\section*{Water purge tail from chamber walls}

\subsection*{Problem}

A well-mixed reactor is purged with nitrogen after a water pulse. Its rough alumina-coated walls are modelled as independent sites whose desorption energies $E$ are spread uniformly between $E_1$ and $E_2$. At $t=0$ the water source is off, the gas contains no water, and the sites hold $g$ water molecules per unit energy. Desorption is first order, desorbed water does not readsorb, and walls and gas share the temperature $T$.

Given data:
\begin{itemize}
\item temperature $T$: 420 K
\item chamber volume $V$: 0.005 m$^3$
\item volumetric removal rate $S$, measured at chamber conditions: 0.05 m$^3$/s
\item geometric wall area $A$: 0.5 m$^2$
\item target water partial pressure $p_r$: 0.001 Pa
\end{itemize}

Assumed model parameters:
\begin{itemize}
\item ratio of true to geometric area $r$: 4
\item initial water per true area $\sigma$: 10¹⁸ m$^{-2}$
\item energy limits $E_1$ and $E_2$: 0.8 eV and 1.5 eV
\item attempt frequency $\nu$: 10¹³ s$^{-1}$
\end{itemize}

Find the purge time $t_r$ at which the water pressure has fallen to $p_r$, and the time for a target ten times lower.

\subsection*{Solution}

\textbf{Release from the walls.} A site of energy $E$ empties at the rate constant $k(E)=\nu e^{-E/k_BT}$, so its occupation falls as $e^{-k(E)t}$. The walls release, in molecules per time,
\begin{equation}
\dot N=g\int_{E_1}^{E_2}k\,e^{-kt}\,dE
=\frac{g k_BT}{t}\left[e^{-k(E_2)t}-e^{-k(E_1)t}\right],
\end{equation}
because $dk/dE=-k/k_BT$ makes $(k_BT/t)\,e^{-kt}$ an antiderivative of the integrand. In the activated window, $k(E_2)t\ll1\ll k(E_1)t$, the bracket tends to 1 and
\begin{equation}
\dot N=\frac{g k_BT}{t}.
\end{equation}
The integrand peaks at $kt=1$, that is, at $E^*=k_BT\ln(\nu t)$. Later release therefore comes from deeper sites.

\textbf{Pressure.} For an ideal gas, the water balance is
\begin{equation}
V\frac{dp}{dt}=k_BT\,\dot N-Sp .
\end{equation}
For $p\propto1/t$, the left side has magnitude $V/(St)$ relative to $Sp$. Dropping it for $t\gg V/S$ gives
\begin{equation}
p=\frac{g(k_BT)^2}{St},\qquad t_r=\frac{g(k_BT)^2}{S\,p_r}.
\end{equation}

\textbf{Numbers.} The thermal energy $k_BT$ is 0.0362 eV, or 5.80 × 10⁻²¹ J. The walls initially hold $rA\sigma$ molecules, which is 2.00 × 10¹⁸, so $g=rA\sigma/(E_2-E_1)$ is 2.86 × 10¹⁸ eV$^{-1}$. Since $1~\mathrm{J}=1~\mathrm{Pa\,m^3}$,
\begin{equation}
t_r=\frac{(2.86 \times 10^{18}~\mathrm{eV^{-1}})(0.0362~\mathrm{eV})(5.80 \times 10^{-21}~\mathrm{J})}{(0.05~\mathrm{m^3\,s^{-1}})(0.001~\mathrm{Pa})}
=12.0~\mathrm{s}.
\end{equation}
Because $t_r\propto1/p_r$, the target of 1.00 × 10⁻⁴ Pa takes 120 s.

\textbf{Checks.} The bracket in the release rate is 0.9999 at the first time and 0.9988 at the second. Integrating the full balance from $p(0)=0$ gives a pressure 0.84\% above $p_r$ at the first time. Between the two times, $E^*$ moves from 1.17 eV to 1.26 eV, inside the assumed range.

\textbf{Consequence.} If the walls released nothing, the same balance would give $p\propto e^{-St/V}$, and a tenfold pressure drop would take $(V/S)\ln10$, or 0.230 s. With the wall source, the tenfold lower target costs a further 108 s.

The $1/t$ tail fed by the walls is compared with the exponential decay that would follow if release stopped at $t_r$, both starting from $p_r$, with $T=420$ K, $V=0.005$ m$^3$ and $S=0.05$ m$^3$/s held fixed. When the source-free pressure reaches the tenfold lower target, the wall-fed pressure has barely left $p_r$; it reaches that target only after a delay longer by orders of magnitude.

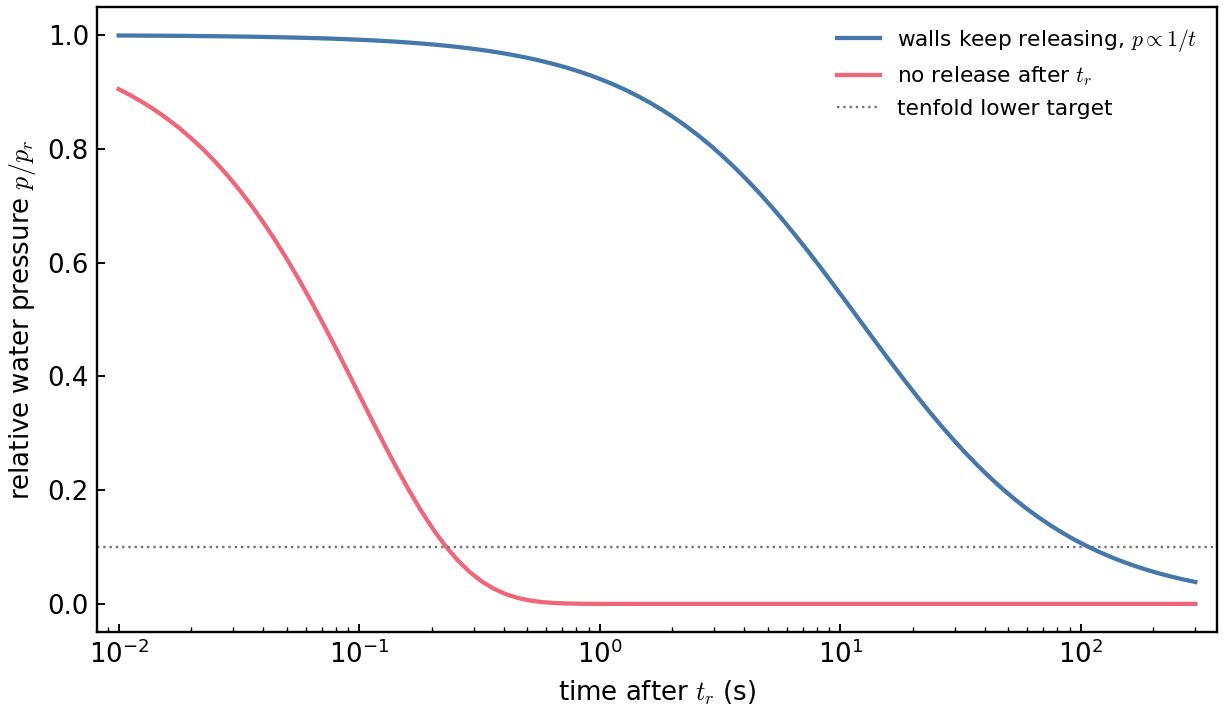

